# Appendix: Child–Langmuir sheath above a biased silicon wafer

## Problem

A silicon wafer in a low-pressure argon plasma is held at a steady potential $-V_0$ relative to the sheath edge, with $V_0$ = 200 V. Treat the wafer as an infinite equipotential plane that absorbs all ions and emits no particles. The ions are cold Ar⁺ of mass $M$ = 39.95 amu. The electrons follow the Boltzmann relation, and their temperature $T_e$ is expressed in volts, so that $eT_e$ is the thermal energy.

The model plasma has the following assumed parameters:

| Parameter | Assumed value |
|---|---|
| Electron temperature $T_e$ | 3 V |
| Ion and electron density at the sheath edge $n_s$ | 1.0 × 10¹⁶ m⁻³ |
| Gas pressure $p$ | 0.2 Pa |
| Gas temperature $T_g$ | 300 K |
| Ion–atom cross section $\sigma$, independent of energy | 5.0 × 10⁻¹⁹ m² |

1. Derive the thickness $s$ of a collisionless sheath for $V_0\gg T_e$.
2. Evaluate the ion current density and $s$.
3. Find the field at the wafer, the ion transit time and the impact energy.
4. Find the error that the high-voltage approximation makes in the wafer field, and the fraction of ions that would collide over the distance $s$.

## Solution

### 1. Sheath thickness

Let $x$ run from the sheath edge, $x=0$, to the wafer, $x=s$. Write the potential as $-V(x)$, with $V(0)=0$ and $V(s)=V_0$. The field $E=dV/dx$ then points toward the wafer.

The ions enter at the Bohm speed $u_B=(eT_e/M)^{1/2}$, which satisfies the Bohm criterion with equality. With no ionization or collisions in the sheath, conservation of current and energy gives the ion density $n_i$ and speed $u$:

$$J=en_iu=en_su_B,\qquad \tfrac12Mu^2=\tfrac12Mu_B^2+eV. \tag{1}$$

Poisson's equation becomes

$$\frac{d^2V}{dx^2}=\frac{en_s}{\varepsilon_0}\left[\left(1+2\frac{V}{T_e}\right)^{-1/2}-e^{-V/T_e}\right]. \tag{2}$$

Where $V\gg T_e$, the electron term is exponentially small and $1+2(V/T_e)$ reduces to $2(V/T_e)$. The high-voltage approximation applies these two simplifications across the whole sheath and sets $E(0)=0$. Thus

$$\frac{d^2V}{dx^2}=\frac{K}{\sqrt V},\qquad K=\frac{J}{\varepsilon_0}\left(\frac{M}{2e}\right)^{1/2}.$$

Multiplying by $dV/dx$ and integrating from the edge gives

$$\left(\frac{dV}{dx}\right)^2=4\sqrt{V}\,K. \tag{3}$$

Taking the positive root and separating variables yields $V^{3/4}=\tfrac32\sqrt K\,x$. The condition $V(s)=V_0$ then gives the potential profile and the Child–Langmuir law:

$$V=V_0\left(\frac xs\right)^{4/3},\qquad J=\frac49\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V_0^{3/2}}{s^2}. \tag{4}$$

The plasma fixes the current through Eq. (1), so Eq. (4) determines the thickness. Setting $J=en_su_B$ and introducing the Debye length at the sheath edge, $\lambda_{Ds}=(\varepsilon_0T_e/en_s)^{1/2}$, gives

$$s^2=\frac{4\sqrt2}{9}\,\lambda_{Ds}^2\left(\frac{V_0}{T_e}\right)^{3/2},$$

or

$$\boxed{s=\frac{\sqrt2}{3}\,\lambda_{Ds}\left(2\frac{V_0}{T_e}\right)^{3/4}} \tag{5}$$

The ion mass has cancelled, and $s\propto V_0^{3/4}n_s^{-1/2}T_e^{-1/4}$.

### 2. Current and thickness

The squared Bohm speed is

$u_B^2$ = (1.60 × 10⁻¹⁹ C)(3 V)/(6.63 × 10⁻²⁶ kg) = 7.25 × 10⁶ m² s⁻²,

so $u_B$ = 2690 m s⁻¹. The ion current density is

$J$ = (1.60 × 10⁻¹⁹ C)(10¹⁶ m⁻³)(2690 m s⁻¹) = 4.31 A m⁻².

The squared Debye length is

$\lambda_{Ds}^2$ = (8.85 × 10⁻¹² C V⁻¹ m⁻¹)(3 V)/(0.00160 C m⁻³) = 1.66 × 10⁻⁸ m²,

so $\lambda_{Ds}$ = 0.129 mm. With $2(V_0/T_e)$ = 133, Eq. (5) gives

$s$ = 18.5 × 0.129 mm = **2.38 mm**.

### 3. Field, transit time and impact energy

Differentiating the profile in Eq. (4) gives the field at the wafer:

$E_w=\frac{4}{3}(V_0/s)$ = $\frac{4}{3}$ × (200 V)/(2.38 mm) = 112 V mm⁻¹.

In the same approximation the ion speed is $u=u_w(x/s)^{2/3}$, where $u_w=(2e/M)^{1/2}V_0^{1/2}$ = 3.11 × 10⁴ m s⁻¹. The transit time is

$$\tau=\int_0^s\frac{dx}{u}=\frac{3s}{u_w},$$

which equals 230 ns. The ion charge in the sheath per unit area is $J\tau$ = 9.91 × 10⁻⁷ C m⁻². It equals $\varepsilon_0E_w$, as Gauss's law requires.

Each ion gains $eV_0$ in the sheath. Adding the entry energy from Eq. (1) gives an impact energy $e(V_0+T_e/2)$ = 201.5 eV.

### 4. Size of the omitted terms

Equation (2) has a first integral without the high-voltage approximation. Put $\eta=V/T_e$, multiply by $dV/dx$, and require the field to vanish as $\eta\to0$:

$$E^2=2\left(\frac{T_e}{\lambda_{Ds}}\right)^2\left[\sqrt{1+2\eta}+e^{-\eta}-2\right]. \tag{6}$$

Equation (3) has the same form with the bracket replaced by $\sqrt{2\eta}$. At $\eta_0=V_0/T_e$, the ratio of the field from Eq. (6) to $E_w$ is therefore

$$\frac{E(\eta_0)}{E_w}=\left[\frac{\sqrt{1+2\eta_0}+e^{-\eta_0}-2}{\sqrt{2\eta_0}}\right]^{1/2}.$$

For $\eta_0$ = 66.7 this ratio is 0.911, and $E(\eta_0)$ = 102 V mm⁻¹. The Child–Langmuir field exceeds that of Eq. (6) by 9.7 %.

The Child–Langmuir field $E_w$ is compared with the field $E(\eta_0)$ of Eq. (6) in the figure, as a function of the bias $V_0$ at fixed $T_e$ = 3 V and $n_s$ = 1.0 × 10¹⁶ m⁻³. The high-voltage approximation overestimates the field throughout, by a factor of 3.8 at $V_0=T_e$. The gap narrows only slowly as the bias rises and is still visible well beyond the marked value of 200 V.

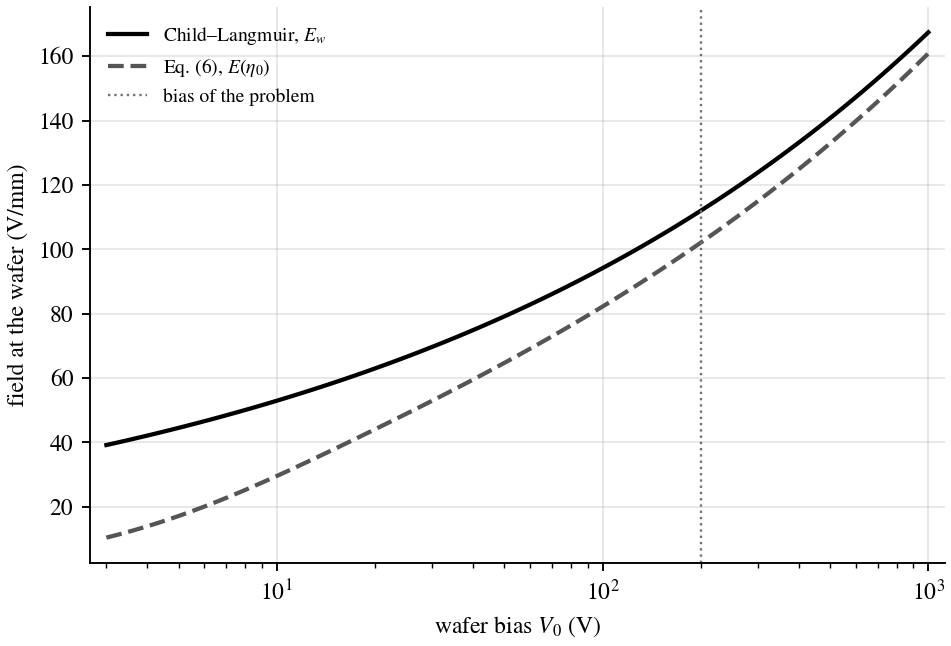

The ideal-gas law gives the atom density $n_g=p/(k_BT_g)$ = 4.83 × 10¹⁹ m⁻³. With the atoms treated as stationary targets, the ion mean free path is $\lambda_i=1/(n_g\sigma)$ = 41.4 mm. The fraction of ions that would collide over the distance $s$ is $1-\exp(-s/\lambda_i)$, or 5.6 %. In this model plasma, more than nine ions in ten therefore cross the sheath without a collision.